**Student:** You claim that RPA on the spin-density-wave (SDW) state gives spin waves. For a layer of Sr₂CuO₂Cl₂, where would such a mode come from in a band calculation?

**Lecturer:** Let me fix the model first. I represent the layer by a half-filled one-band Hubbard model on a square lattice, at zero temperature. That reduction is a premise, and every number below belongs to the model. With lattice constant 1 and $\hbar=1$,

$$H=-t\sum_{\langle ij\rangle\sigma}(c^\dagger_{i\sigma}c_{j\sigma}+\text{h.c.})+U\sum_i n_{i\uparrow}n_{i\downarrow},\qquad U>0 .$$

The band is $\varepsilon_k=-zt\gamma_k$, with $z=4$ and $\gamma_k=(\cos k_x+\cos k_y)/2$. For $Q=(\pi,\pi)$ we have $\varepsilon_{k+Q}=-\varepsilon_k$. There are two claims:

1. The transverse RPA susceptibility has a pole at $\omega=0$, $q=Q$, enforced by the gap equation.
2. For $U\gg t$ the mode is $\omega_q=\frac{zJ}{2}\sqrt{1-\gamma_q^2}$, with $J=4t^2/U$.

## First route: the RPA determinant

**Student:** Start with the gap equation, then.

**Lecturer:** Let $\langle S^z_i\rangle=m\,e^{iQ\cdot r_i}$ and $\Delta=Um>0$. Up to constants and the chemical potential, Hartree–Fock adds $-\Delta e^{iQ\cdot r_i}(n_{i\uparrow}-n_{i\downarrow})$. In the basis $(k,k+Q)$, with Pauli matrices $\tau$,

$$h_\uparrow=\varepsilon_k\tau_z-\Delta\tau_x,\qquad h_\downarrow=\varepsilon_k\tau_z+\Delta\tau_x,\qquad E_k=\sqrt{\varepsilon_k^2+\Delta^2}.$$

The bands are $\pm E_k$ and the lower one is filled. Its spin-up state has $\langle\tau_x\rangle=\Delta/E_k$. Summing over the full zone of $N$ momenta counts each pair twice, so $m=\frac{1}{2N}\sum_k\Delta/E_k$, or

$$\frac1U=\frac1{2N}\sum_k\frac1{E_k}.$$

**Student:** Now the susceptibility. Why not write $1-U\chi_0(q,\omega)=0$ and be done?

**Lecturer:** Because the order mixes $q$ with $q+Q$. A spin flip from $k$ to $k+q$ is represented by the unit matrix for $S^+_q$ and by $\tau_x$ for $S^+_{q+Q}$. Write $\varepsilon,E$ at $k$, $\varepsilon',E'$ at $k+q$, and $s=E+E'$. The projectors on the filled spin-down state and the empty spin-up state are

$$P_\downarrow^-=\tfrac12\Big(1-\frac{\varepsilon\tau_z+\Delta\tau_x}{E}\Big),\qquad P_\uparrow^+=\tfrac12\Big(1+\frac{\varepsilon'\tau_z-\Delta\tau_x}{E'}\Big).$$

The traces give

$$\mathrm{Tr}\,P_\uparrow^+P_\downarrow^-=\tfrac12\Big(1-\frac{\varepsilon\varepsilon'-\Delta^2}{EE'}\Big),\qquad \mathrm{Tr}\,\tau_xP_\uparrow^+P_\downarrow^-=-\frac{\Delta}{2}\Big(\frac1E+\frac1{E'}\Big).$$

The reverse process, from filled spin-up to empty spin-down, has the same first trace and the opposite sign in the second. Adding both processes with denominators $s\mp\omega$ gives the diagonal element $a_q$ and, up to a common sign, the off-diagonal element $b_q$:

$$a_q=\frac1{2N}\sum_k\Big(1-\frac{\varepsilon\varepsilon'-\Delta^2}{EE'}\Big)\frac{s}{s^2-\omega^2},\qquad b_q=\frac{\omega}{2N}\sum_k\frac{\Delta\,s}{EE'(s^2-\omega^2)}.$$

Since $s\ge2\Delta$, the denominators are positive for $|\omega|<2\Delta$.

The induced transverse moment $\delta\mathbf s$ acts back as a field $U\delta\mathbf s$, so $\delta\mathbf s=\chi_0(\mathbf h+U\delta\mathbf s)$. A pole requires a nonzero solution at $\mathbf h=0$. With $P_q=1/U-a_q$ this reads

$$P_q\,P_{q+Q}=b_q^2 .$$

**Student:** Where does the gap equation enforce anything?

**Lecturer:** In $P_q$. Relabelling momenta turns the gap equation into $1/U=\frac1{4N}\sum_k s/(EE')$. Put this into $P_q$ at $\omega=0$. The numerator over $EE's$ is

$$\tfrac12s^2-EE'+\varepsilon\varepsilon'-\Delta^2=\tfrac12(\varepsilon+\varepsilon')^2,$$

so

$$P_q(0)=\frac1{4N}\sum_k\frac{(\varepsilon_k+\varepsilon_{k+q})^2}{EE'(E+E')}.$$

At $q=Q$ every term vanishes. Also $b_Q=0$ at $\omega=0$. The null vector is therefore the staggered component, and the first claim holds for any $\Delta>0$ that solves the gap equation.

**Student:** The spin-wave formula vanishes at $q=0$ too. Is that a second mode?

**Lecturer:** No. The determinant is unchanged under $q\to q+Q$, because this exchanges its two channels. At $q=0$ the vanishing factor is $P_{q+Q}$, so the null vector is the same staggered one.

**Student:** And the dispersion?

**Lecturer:** Take $t/U\to0$ at fixed $q$. Then $E\to\Delta$, and the gap equation gives $\Delta\to U/2$. Averaging over the zone,

$$\langle\varepsilon_k^2\rangle=zt^2,\qquad\langle\varepsilon_k\varepsilon_{k+q}\rangle=zt^2\gamma_q.$$

Hence, to leading order,

$$P_q=\frac{zt^2(1+\gamma_q)}{4\Delta^3},\qquad P_{q+Q}=\frac{zt^2(1-\gamma_q)}{4\Delta^3},\qquad b_q=\frac{\omega}{4\Delta^2}.$$

**Student:** You dropped $\omega^2$ in $P_q$ but kept $\omega$ in $b_q$. That looks selective.

**Lecturer:** Count powers. The frequency term in $P_q$ is of order $\omega^2/\Delta^3$, beside $t^2/\Delta^3$. The solution has $\omega\sim t^2/\Delta$, so the ratio is of order $t^2/\Delta^2$ and tends to zero. In $b_q$, the linear term is the leading one. The determinant now gives

$$\omega_q=\frac{zt^2}{\Delta}\sqrt{1-\gamma_q^2}=\frac{2zt^2}{U}\sqrt{1-\gamma_q^2}=\frac{zJ}{2}\sqrt{1-\gamma_q^2}.$$

**Student:** Give me a case with finite $U/t$.

**Lecturer:** Assume $t=$ 0.4 eV and $\Delta=$ 2.2 eV. The gap equation gives $U=$ 4.65 eV, hence $J=$ 137 meV. At $q=(\pi,0)$, where $\gamma_q=0$, the limiting formula gives 275 meV. The full determinant, solved numerically, gives 263 meV. The difference comes from the higher powers of $t/U$ that the limit discards.

## Second route: rotation and superexchange

**Student:** I could still suspect a lucky cancellation. Can you get both claims without coherence factors?

**Lecturer:** Yes. For the first claim, use the one-body density matrix $\rho$. RPA is the linearised form of

$$i\dot\rho=[h[\rho],\rho],$$

where $h[\rho]$ is the Hartree–Fock Hamiltonian including its spin-flip terms. A solution $\Delta>0$ of the gap equation supplies a self-consistent $\rho_0$ with $[h[\rho_0],\rho_0]=0$.

Let $R$ be a global spin rotation. The Hubbard interaction is spin-rotation invariant, so $h[R\rho R^\dagger]=R\,h[\rho]R^\dagger$. Therefore $R\rho_0R^\dagger$ is stationary as well. A rotation by a small angle $\theta$ about $y$ changes the moments by

$$\delta\langle S^x_i\rangle=\theta\,m\,e^{iQ\cdot r_i}.$$

This is a nonzero, time-independent solution without a driving field, at wavevector $Q$. It is the pole at $\omega=0$, $q=Q$.

**Student:** Where did the gap equation go?

**Lecturer:** Into self-consistency. Without it, $\rho_0$ would not be stationary under the Hamiltonian that it generates.

For the second claim, start at $t=0$ with one electron per site. A hop creates one empty and one doubly occupied site at energy cost $U$. At second order in $t$, the next hop must restore single occupancy, so it acts on the same bond. The effective Hamiltonian is a sum over bonds.

On one bond, the Pauli principle forbids the hop in the triplet. The singlet couples to the symmetric combination of the two doubly occupied states with amplitude of magnitude $2t$. Its energy is

$$\frac{U-\sqrt{U^2+16t^2}}2\;\to\;-\frac{4t^2}{U}.$$

Since $\mathbf S_i\cdot\mathbf S_j$ is $1/4$ in the triplet and $-3/4$ in the singlet, the bond term is $J(\mathbf S_i\cdot\mathbf S_j-\tfrac14)$, with $J=4t^2/U$.

**Student:** Then quote the spin-wave formula?

**Lecturer:** We can derive it in a few lines. The spin commutators give

$$i\dot S_i^+=J\sum_{j}\big(S_i^zS_j^+-S_j^zS_i^+\big),$$

where $j$ runs over the neighbours of $i$. Linearise about the Néel state: $S^z\to+S$ on sublattice A and $-S$ on B. Let $S_i^+=\alpha e^{i(q\cdot r_i-\omega t')}$ on A and $\beta e^{i(q\cdot r_i-\omega t')}$ on B, with $t'$ the time. Then

$$\omega\alpha=zJS(\alpha+\gamma_q\beta),\qquad \omega\beta=-zJS(\gamma_q\alpha+\beta).$$

The determinant gives $\omega^2=(zJS)^2(1-\gamma_q^2)$. For $S=1/2$ the positive root is

$$\omega_q=\frac{zJ}{2}\sqrt{1-\gamma_q^2}.$$

At $q=Q$, $\gamma_Q=-1$ and $\omega=0$, so $\alpha=\beta$. The factor $e^{iQ\cdot r_i}$ makes this a staggered tilt, the same rotation as before.

The spin-wave frequency in units of $J$, $\omega_q/J$, is plotted from this large-$U$ formula with $z=4$, along the zone diagonal $q=(\kappa,\kappa)$ and along the axis $q=(\kappa,0)$. On the diagonal it vanishes at both ends, $q=0$ and $q=Q$, and peaks halfway between them. Along the axis it rises from zero to the same maximum, $2J$, at $q=(\pi,0)$.

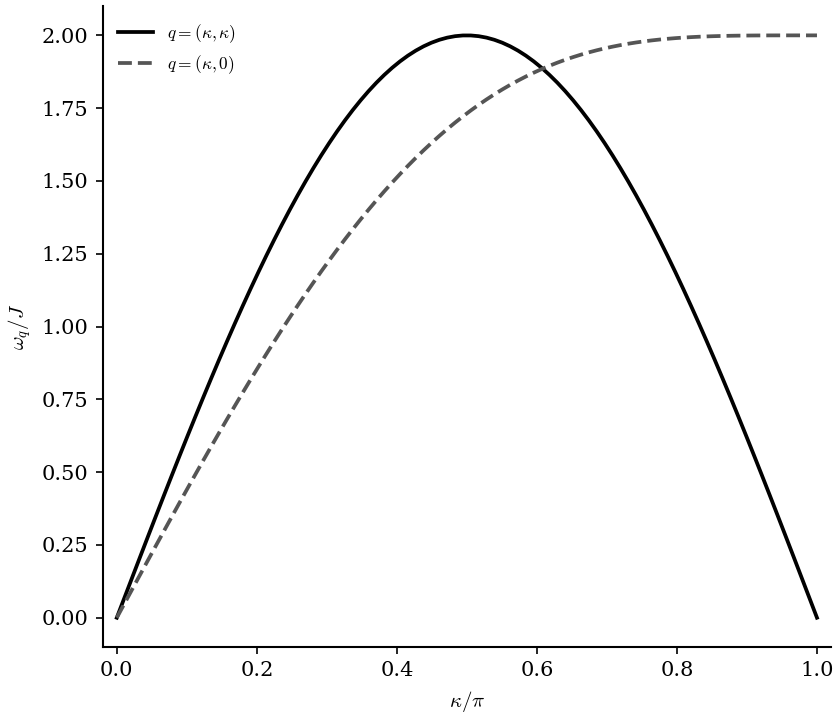

## What each route assumes

**Student:** So what did each route put in?

**Lecturer:** Both take the half-filled square lattice with nearest-neighbour hopping, at zero temperature.

- **First route.** The state is the Hartree–Fock SDW with $\Delta>0$, and the response is RPA. The zero-frequency pole needs no expansion in $t/U$. The dispersion formula uses the leading order as $t/U\to0$.
- **Second route, the pole.** It assumes the same self-consistent state and linearised dynamics, since the claim concerns RPA. Spin-rotation symmetry replaces the evaluation of $\chi_0$.
- **Second route, the dispersion.** It assumes second-order perturbation theory in $t$, one electron per site, and linearisation about the Néel state. It uses neither SDW bands nor the gap equation.

**Student:** Then the agreement at large $U$ tests the factor in front as well as the shape.

**Lecturer:** It does: one route obtains $zJ/2$ from the SDW bands, and the other from the singlet–triplet splitting of a bond.